Steam-hydrogen window for oxidising silicon beside a bare metal

Aim

I want the range of steam-to-hydrogen ratios in which silicon can turn into SiO₂ while a neighbouring metal M, exposed to the same gas, cannot form an oxide. I write

ρ = p_H2O / p_H2

for the ratio of partial pressures at the solid surfaces. The claim to derive is

r_Si < ρ < r_M, with r = exp[(ΔG_ox/2 − ΔG_H2O)/(RT)].

Premises and conventions

1. The gases are ideal, so each has the chemical potential μ_i = μ_i° + RT ln(p_i/p°), with p° = 1 bar.

2. Silicon, the metal and their oxides are pure condensed phases. I set their chemical potentials equal to their standard values at temperature T, which leaves out interface energy, strain and the effect of pressure on the solids.

3. The gas is internally equilibrated: H₂, O₂ and H₂O satisfy H₂ + ½ O₂ ⇌ H₂O. The pressures in ρ are those after this equilibration.

4. An inert layer separates metal and silicon. The products I admit are SiO₂ on silicon and condensed binary oxides on the metal. Silicides, ternary oxides and volatile metal compounds are outside the model.

5. "Can oxidise" means that the reaction lowers the Gibbs energy. The argument contains no rates.

ΔG_H2O is the standard Gibbs energy of forming one mole of steam from H₂ and ½ O₂. ΔG_ox is the standard Gibbs energy of forming an oxide from its element, per mole of O₂ consumed. Both carry their sign, so a negative value means that formation from the standard-state reactants is downhill.

Step 1: put every oxide on the same footing

Let the oxide be M_aO_b. Consuming one mole of O₂ means

(2a/b) M + O₂ → (2/b) M_aO_b,

because the right side then holds (2/b)·b = 2 moles of oxygen atoms and (2/b)·a moles of metal atoms, as the left side does. Hence

ΔG_ox = (2/b) μ(M_aO_b) − (2a/b) μ(M) − μ°(O₂).

If I start from a formation energy g_f per mole of M_aO_b, then

g_f = μ(M_aO_b) − a μ(M) − (b/2) μ°(O₂),

and multiplying by 2/b gives ΔG_ox = 2g_f/b. For SiO₂, b = 2 and the two energies coincide.

For steam the definition reads

ΔG_H2O = μ°(H₂O) − μ°(H₂) − ½ μ°(O₂).

Step 2: let steam be the oxidant

One mole of steam delivers one mole of oxygen atoms, half of what one mole of O₂ delivers. The balanced reaction is therefore

(a/b) M + H₂O → (1/b) M_aO_b + H₂.

I call its Gibbs energy change per mole of steam D, taken at the actual gas pressures:

D = (1/b) μ(M_aO_b) − (a/b) μ(M) + μ(H₂) − μ(H₂O).

The first two terms are half of the solid part of ΔG_ox, so they equal ½ΔG_ox + ½μ°(O₂). The gas terms are

μ(H₂) − μ(H₂O) = μ°(H₂) − μ°(H₂O) + RT ln(p_H2/p°) − RT ln(p_H2O/p°)
= −ΔG_H2O − ½ μ°(O₂) − RT ln ρ.

When I add the two pieces, the oxygen potential cancels:

D = ΔG_ox/2 − ΔG_H2O − RT ln ρ.

The standard pressure has cancelled too, because the reaction consumes one mole of gas and produces one mole of gas. With the definition

r = exp[(ΔG_ox/2 − ΔG_H2O)/(RT)]

this becomes

D = RT ln(r/ρ).

Step 3: read off the direction

At fixed temperature and total pressure, an advance dξ > 0 of the reaction changes the Gibbs energy by D dξ. The advance is downhill when D < 0. Since RT > 0 and the logarithm is increasing,

ρ > r: D < 0, and the element can oxidise;
ρ = r: D = 0, and element and oxide coexist;
ρ < r: D > 0, so the element cannot form this oxide, and any of it already present can be reduced.

This settles the sign in the exponent. A more negative ΔG_ox makes r smaller, so less steam suffices to oxidise the element.

Step 4: check the equilibrium in a closed cell

I check r by minimising a Gibbs energy directly. One mole of steam is held over excess metal at fixed temperature and total pressure. After y moles have reacted, the gas holds 1 − y moles of steam and y moles of hydrogen. I leave free O₂ out of this mole count. The total amount of gas stays at one mole, so the total-pressure term is constant. Apart from constants,

G(y)/(RT) = y ln r + y ln y + (1 − y) ln(1 − y).

The first term is the standard reaction energy and the other two come from mixing. The derivative is

ln r + ln[y/(1 − y)],

and it vanishes at (1 − y)/y = r. The left side of this equation is the steam-to-hydrogen ratio. The second derivative, 1/y + 1/(1 − y), is positive for 0 < y < 1, so the stationary point is the minimum. The cell settles at ρ = r, in agreement with Step 3.

Step 5: check the same result through oxygen

Equilibrium of the gas requires μ(H₂O) = μ(H₂) + ½ μ(O₂). Inserting the ideal-gas potentials gives

ΔG_H2O + RT ln ρ − ½ RT ln(p_O2/p°) = 0,

and therefore

p_O2/p° = ρ² exp[2ΔG_H2O/(RT)].

The element coexists with its oxide when ΔG_ox = RT ln(p_O2/p°), that is, at

p_O2/p° = exp[ΔG_ox/(RT)].

Equating the two oxygen pressures and taking the positive square root returns ρ = r. The factor ½ in the exponent of r is thus the square root that links ρ to the oxygen pressure.

Premise 3 matters here. Free oxygen that has not equilibrated with hydrogen can exceed the second oxygen pressure even when ρ < r, and then the metal can oxidise by direct reaction with O₂.

Step 6: choose the right metal oxide

Suppose M has several oxides, numbered i, each with its own ΔG_ox,i and r_i. The metal stays bare if no oxide can form, which requires ρ < r_i for every i. The condition is ρ < r_M with

r_M = min over i of r_i.

Because r increases with ΔG_ox, this minimum belongs to the oxide with the most negative formation energy per mole of O₂. An energy per mole of oxide formula or per mole of metal does not give this ordering in general, since the oxides differ in a and b.

A mixture of oxides gives no way around the condition. Forming a mixture from bare metal is a sum of the separate formation reactions with non-negative amounts. If every D_i is positive, the sum is positive for any non-zero amount.

Step 7: combine the two conditions

Silicon can form SiO₂ when ρ > r_Si. The metal cannot form any of its oxides when ρ < r_M. Both hold when

r_Si < ρ < r_M,

which is the window. Dividing the two limits gives its logarithmic width:

ln(r_M/r_Si) = (ΔG_ox,M − ΔG_ox,Si)/(2RT).

The steam energy has dropped out. It moves both limits by the same factor and leaves their quotient alone. The window is open exactly when ΔG_ox,Si < ΔG_ox,M.

With free O₂ left out of the mole count, an inert diluent multiplies both partial pressures by the same factor, so it does not change ρ. If I set the gas by the steam fraction z = p_H2O/(p_H2O + p_H2), then z = ρ/(1 + ρ). This function increases with ρ, and the window becomes

r_Si/(1 + r_Si) < z < r_M/(1 + r_M).

Step 8: what the window says about the neighbouring oxide

The new SiO₂ may face the metal, so I also test the exchange

(2a/b) M + SiO₂ → (2/b) M_aO_b + Si.

It is the formation of the metal oxide minus the formation of SiO₂, each per mole of O₂. Its Gibbs energy change is

ΔG_ox,M − ΔG_ox,Si = 2RT ln(r_M/r_Si).

An open window makes this positive. The condition that lets a suitable gas exist therefore also prevents the metal from reducing SiO₂ to silicon while forming its own binary oxide. This conclusion covers the products admitted in premise 4.

Step 9: follow the gas as silicon consumes steam

The limits apply to the gas at the surface, while I set the feed. Take a well-mixed parcel with w moles of steam and h moles of hydrogen, again leaving free O₂ out of the count. Silicon reacts as

Si + 2 H₂O → SiO₂ + 2 H₂.

After s moles of steam have been consumed,

ρ(s) = (w − s)/(h + s), dρ/ds = −(w + h)/(h + s)² < 0.

The ratio falls. A parcel that enters below r_M stays below r_M while silicon oxidises. With enough silicon present, the reaction stops at ρ = r_Si. Solving w − s = r_Si(h + s) gives

s_end = (w − r_Si h)/(1 + r_Si).

With the feed ratio ρ₀ = w/h, the fraction of steam left unreacted is

1 − s_end/w = (r_Si + r_Si/ρ₀)/(1 + r_Si).

Step 10: allow for an oxygen leak

Let f moles of O₂ enter the parcel, with 2f < h. Complete conversion consumes 2f moles of hydrogen and makes 2f moles of steam:

ρ_leak = (w + 2f)/(h − 2f).

A leak pushes the gas towards the metal's limit. Setting ρ_leak < r_M and solving for f gives

f < (r_M h − w)/[2(1 + r_M)].

If some O₂ remains at gas equilibrium, less steam has formed and more hydrogen is left. The true ρ is then below ρ_leak, so the inequality is still sufficient to protect the metal.

Step 11: carry the uncertainty of the energies

Let each oxide energy be uncertain by at most ±δ_ox and the steam energy by at most ±δ_w. The exponent of r then changes by at most (δ_ox/2 + δ_w)/(RT) in either direction. A ratio is inside the window for every allowed set of energies if

r_Si exp[(δ_ox/2 + δ_w)/(RT)] < ρ < r_M exp[−(δ_ox/2 + δ_w)/(RT)].

I use the unfavourable end for each limit separately, because each inequality must hold by itself.

Numerical illustration: a model of a molybdenum gate beside silicon at 1100 K

I treat a model gate metal beside model silicon. These formation energies at 1100 K are assumed:

ΔG_ox,Si = −715 kJ per mole of O₂,
ΔG_ox,M = −390 kJ per mole of O₂, for the metal oxide with the most negative value,
ΔG_H2O = −187 kJ per mole of steam.

The limits below belong to this model and are not measured limits for molybdenum. With RT = 9.15 kJ/mol, the exponents are

silicon: (ΔG_ox,Si/2 − ΔG_H2O)/(RT) = −18.6,
metal: (ΔG_ox,M/2 − ΔG_H2O)/(RT) = −0.875.

The window is therefore

8.01 × 10⁻⁹ < p_H2O/p_H2 < 0.417.

In terms of the steam fraction of the steam-hydrogen mixture, the upper limit is 29.4 %.

I feed 10 mol of hydrogen with 1 mol of steam, so ρ₀ = 0.100. This lies inside the window. Per mole of steam, the reaction energies are

D_Si = −149 kJ/mol,
D_M = 13.1 kJ/mol.

The first is negative and the second positive: silicon can oxidise and the metal cannot.

The silicon line crosses D = 0 at a far smaller ρ than the metal line, and the window lies between the two crossings, r_Si and r_M. Plotted is D per mole of steam against ρ at 1100 K, with the assumed formation energies held fixed. At the marked feed ratio, the silicon line is below zero and the metal line above it.

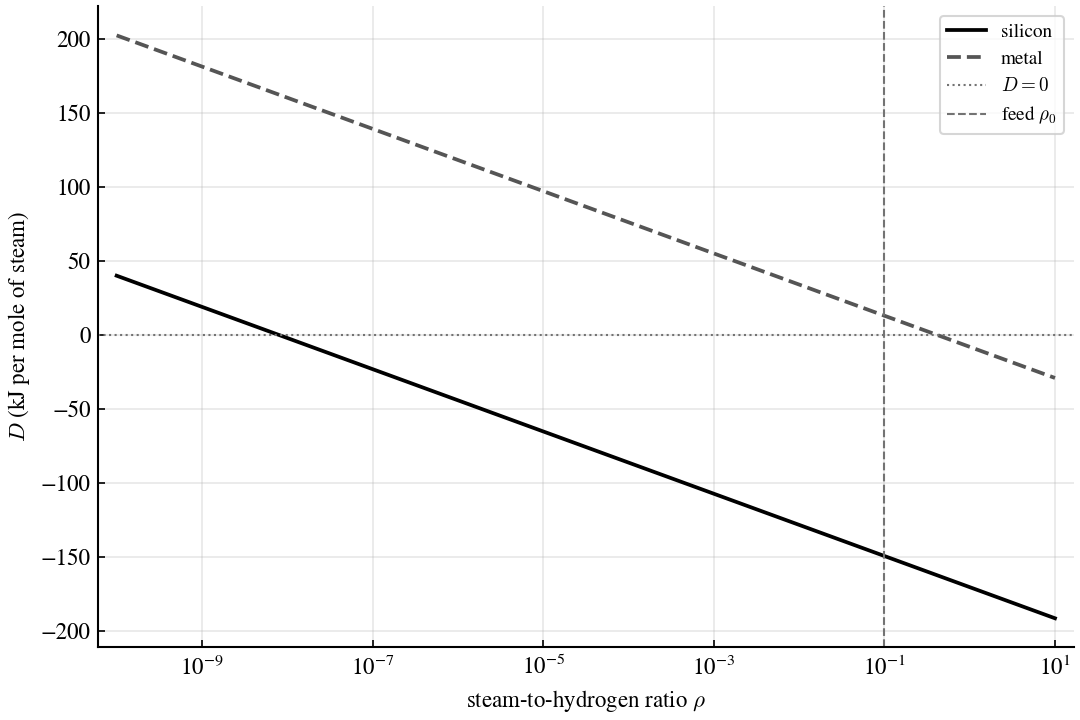

The oxygen route gives the same ordering. The feed corresponds to p_O2/p° = 1.74 × 10⁻²⁰, between the silicon threshold 1.12 × 10⁻³⁴ and the metal threshold 3.03 × 10⁻¹⁹.

If the parcel meets enough silicon to reach equilibrium, a fraction 8.81 × 10⁻⁸ of its steam remains unreacted. Its ratio falls from the feed value to r_Si and moves away from the metal's limit.

Next I let 0.05 mol of O₂ leak into the fresh feed. Complete conversion raises the ratio to 0.111, which is still below r_M.

Finally I assume uncertainties of 10 kJ per mole of O₂ for each oxide and 1 kJ per mole for steam. The window that holds for all these energies is

1.54 × 10⁻⁸ < p_H2O/p_H2 < 0.216.

Both the intended feed and the feed with the leak lie inside it. In this model, the chosen gas can oxidise silicon and leaves the gate metal bare throughout the assumed range of energies.